\paragraph{Beside the law.} A rectangular mark of period $p$ has a fraction $D$ of each period recessed by $d$, with $0<D<1$. For a nonzero integer $n$, the fraction of incident power sent into order $n$ is
\begin{equation}
\eta_n = R\left[\frac{2\sin(\pi nD)}{\pi n}\right]^2\sin^2\!\left(\frac{2\pi m d}{\lambda}\right).
\label{eq:law}
\end{equation}
Here $\lambda$ is the vacuum wavelength and $R$ is the power reflectance shared by the top and the trench floor. A lossless medium of index $m$ fills the trench and extends upward without another interface. The field is scalar, each facet reflects locally, and all angles from the surface normal are small enough that their cosines are set to 1.

\paragraph{Beside ``phase depth''.} Light reflected from the floor crosses the step twice, so its extra path is $2d$ and its extra phase is
\begin{equation}
\varphi = \frac{4\pi m d}{\lambda}.
\label{eq:phase}
\end{equation}
With time factor $e^{-i\omega t}$, the top has reflection amplitude $r$ and the floor $re^{i\varphi}$, where $|r|^2=R$. The law contains $\varphi/2$ because it measures the difference between these two amplitudes:
\begin{equation}
|e^{i\varphi}-1|^2 = 4\sin^2(\varphi/2).
\label{eq:contrast}
\end{equation}

\paragraph{Beside ``duty cycle'': how few cells suffice?} Divide the period into $N$ equal cells and recess $M$ adjacent ones, so that $D=M/N$. Two cells allow one duty, $1/2$. Three allow $1/3$ and $2/3$, which give equal $\sin^2(\pi nD)$. Four allow $1/4$ and $1/2$, whose first orders differ. Four is therefore the smallest number of equal cells that shows a change of strength with duty.

\paragraph{Beside the Fourier integral.} Let $u=x/p$, number the cells $j=0,1,2,3$, and recess those with $j<M$. With cell amplitudes $\rho_j$, the order amplitude is
\begin{equation}
c_n = g_n\sum_{j=0}^{3}\rho_j(-i)^{nj},\qquad
g_n=\int_0^{1/4}e^{-2\pi i n u}\,du
= e^{-i\pi n/4}\,\frac{\sin(\pi n/4)}{\pi n}.
\label{eq:cells}
\end{equation}
The factor $g_n$ comes from the width of one cell, and the sum comes from the positions of the four cells. The efficiency is $\eta_n=|c_n|^2$.

\paragraph{Beside ``subtract the background''.} Write each recessed amplitude as $r+r(e^{i\varphi}-1)$. If $n$ is not a multiple of 4, the uniform part $r$ cancels over the four cells, leaving
\begin{equation}
c_n = r(e^{i\varphi}-1)\,g_n\sum_{j=0}^{M-1}(-i)^{nj},
\qquad
\left|\sum_{j=0}^{M-1}(-i)^{nj}\right|
=\left|\frac{\sin(\pi nM/4)}{\sin(\pi n/4)}\right|.
\label{eq:sum}
\end{equation}
The factor $\sin(\pi n/4)$ cancels against the one in $g_n$. Equation (\ref{eq:contrast}) then gives
\begin{equation}
\eta_n=R\left[\frac{2\sin(\pi nM/4)}{\pi n}\right]^2\sin^2(\varphi/2).
\label{eq:closed}
\end{equation}
If $n$ is a nonzero multiple of 4, $g_n=0$ and both sides vanish. The four-cell result is thus the law (\ref{eq:law}) at $D=M/4$, with no remainder. For arbitrary $D$, the same subtraction leaves $r(e^{i\varphi}-1)\int_0^D e^{-2\pi i n u}\,du$, whose squared modulus is (\ref{eq:law}).

\paragraph{Beside ``order $n$'': why not zero?} At $n=0$ the uniform part does not cancel. The specular efficiency is
\begin{equation}
\eta_0=R\,|1-D+De^{i\varphi}|^2
=R\left[1-4D(1-D)\sin^2(\varphi/2)\right].
\label{eq:zero}
\end{equation}
Taking $n\to0$ in (\ref{eq:law}) would give $4RD^2\sin^2(\varphi/2)$ instead, which loses the background.

\paragraph{Beside a shallow trench: numbers.} Take a residual step of 30 nm at 532 nm, with assumed $m=1.5$ and assumed $R=0.3$. The phase is $\varphi=1.06$ rad, and the depth factor $\sin^2(\varphi/2)$ is 0.257. The table compares the cell sum (\ref{eq:cells}) with the law (\ref{eq:law}), both in percent of incident power.

\begin{center}
\begin{tabular}{cccc}
$D$ & $n$ & cell sum & law\\ \hline
$1/4$ & 1 & 1.56 & 1.56\\
$1/4$ & 2 & 0.781 & 0.781\\
$1/4$ & 3 & 0.173 & 0.173\\
$1/2$ & 1 & 3.12 & 3.12\\
$1/2$ & 2 & 0 & 0\\
$1/2$ & 3 & 0.347 & 0.347
\end{tabular}
\end{center}

Going from $D=1/4$ to $D=1/2$ doubles the first order and removes the second.

How does the strength of each order change over the whole range of duty? The plot shows the law (\ref{eq:law}) for $n=1,2,3$ against $D$, with the step held at 30 nm, the wavelength at 532 nm, $m=1.5$ and $R=0.3$. The first order rises to a single maximum at $D=1/2$, where the second vanishes between its two equal peaks at $1/4$ and $3/4$, while the third has three equal, lower peaks, one of them also at $1/2$.

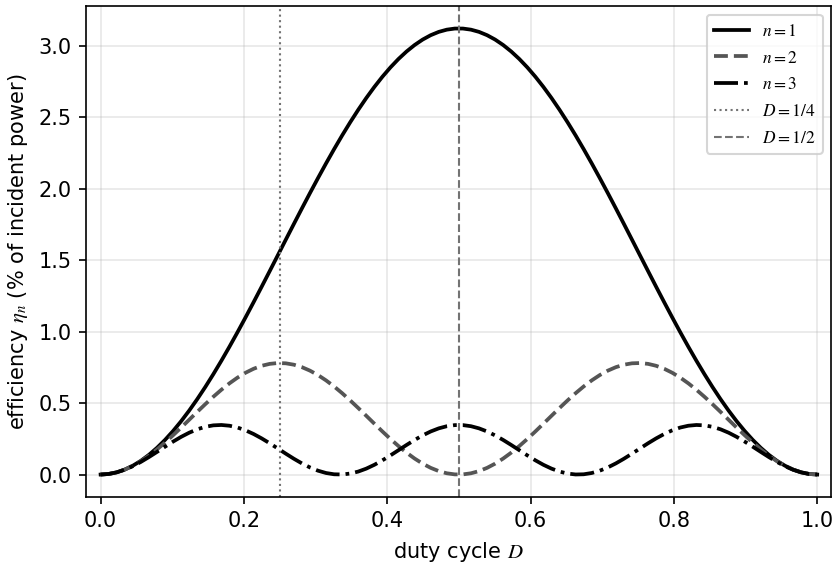

\paragraph{Beside ``quarter-wave depth''.} When $\sin(\pi nD)\ne0$, the efficiency is greatest at $d=(2q+1)\lambda/(4m)$ and zero at $d=q\lambda/(2m)$, with $q=0,1,2,\ldots$ The first maximum of this model lies at 88.7 nm and the first zero at nonzero depth at 177 nm. When $\sin(\pi nD)=0$, the order is absent at every depth.

\paragraph{Beside ``infer the step from the signal''.} Replacing $d$ by $\lambda/(2m)-d$ leaves $\sin^2(2\pi md/\lambda)$ unchanged. In this model, a step of 147 nm gives the same efficiencies as the 30 nm step. Order efficiencies at this one wavelength therefore cannot distinguish the two depths.